# Pair momentum from an energy error

Fourteen electrons share a periodic box of side $L$, with a uniform positive background: a model, not a real material. Their correlation energy was calculated by second-order perturbation theory, letting pairs of electrons jump into empty plane waves. Each wave is a grid point, one step being $2\pi/L$ of momentum. Only the $M$ waves within a radius of $n_c$ steps are allowed, which leaves the energy too high by $\Delta E$, measured from a limit fitted to large cutoffs. That error contains a momentum.

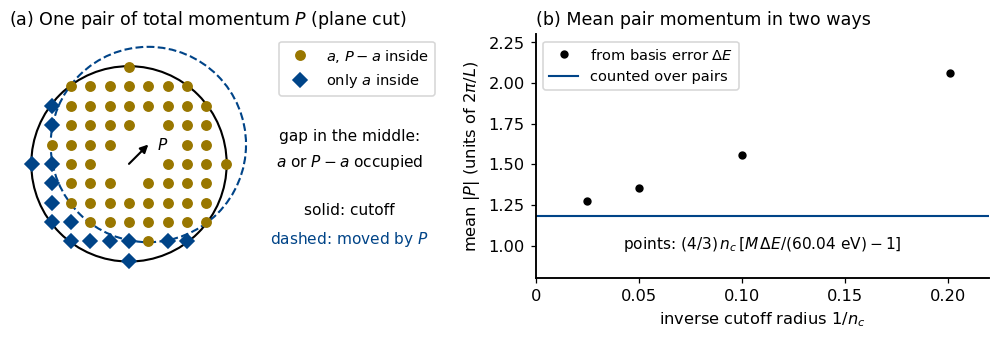

**Panel (a), the arrow.** A pair keeps its total momentum $P$ when it jumps. If one electron lands on $a$, the other must land on $P-a$.

**Panel (a), the blue diamonds.** They gather on the side away from the arrow. Take the leftmost, at $(-5,0)$. With $P=(1,1)$ its partner needs $(6,1)$, outside the solid circle, so the jump is lost although $a$ itself is allowed.

**Panel (a), the crescent between the circles.** Its area is about $2\times5.05\times\sqrt2\approx14$ grid squares, with one grid point per square. Count the diamonds to test this. A longer arrow would make a wider crescent, so the number of lost jumps measures $|P|$.

**Panel (b), the formula under the line.** In three dimensions the crescent holds about $\pi n_c^2|P|$ points. For the dominant pairs, those with opposite spins, a jump to a distant $a$ contributes energy in proportion to $1/a^6$. Compare the two kinds of loss:

- crescent: $\pi n_c^2|P|\times 1/n_c^6=\pi|P|/n_c^4$
- everything outside the sphere: $\int_{n_c}^{\infty}4\pi a^2\,a^{-6}\,da=4\pi/(3n_c^3)$

Their ratio is $\tfrac34|P|/n_c$. The outside part alone gives an error of $60.04\text{ eV}/M$. Whatever $\Delta E$ has beyond that, as a fraction, is multiplied by $\tfrac43n_c$ to give a momentum.

**Panel (b), the blue line.** No energy enters here. The occupied waves are the grid's centre and its six nearest neighbours, which form 49 ordered pairs. Adding the two momenta gives length 0 in 7 cases, 1 in 12, $\sqrt2$ in 24 and 2 in 6. Work out the mean and check it against the height of the line.

**Panel (b), the rightmost point.** This smallest basis gives a momentum far above the line. The formula assigns all the excess error to the crescent, but smaller corrections, some from same-spin pairs, are mixed in. Their share of the apparent momentum shrinks roughly as $1/n_c$.

**Panel (b), the two leftmost points.** They sit near 0.025 and 0.05 on the horizontal axis, so one more equal step to the left reaches zero: an unlimited basis. Between them the height falls by about 0.08. Take off the same amount again and see where you land: an energy error and a count of arrows give nearly the same momentum.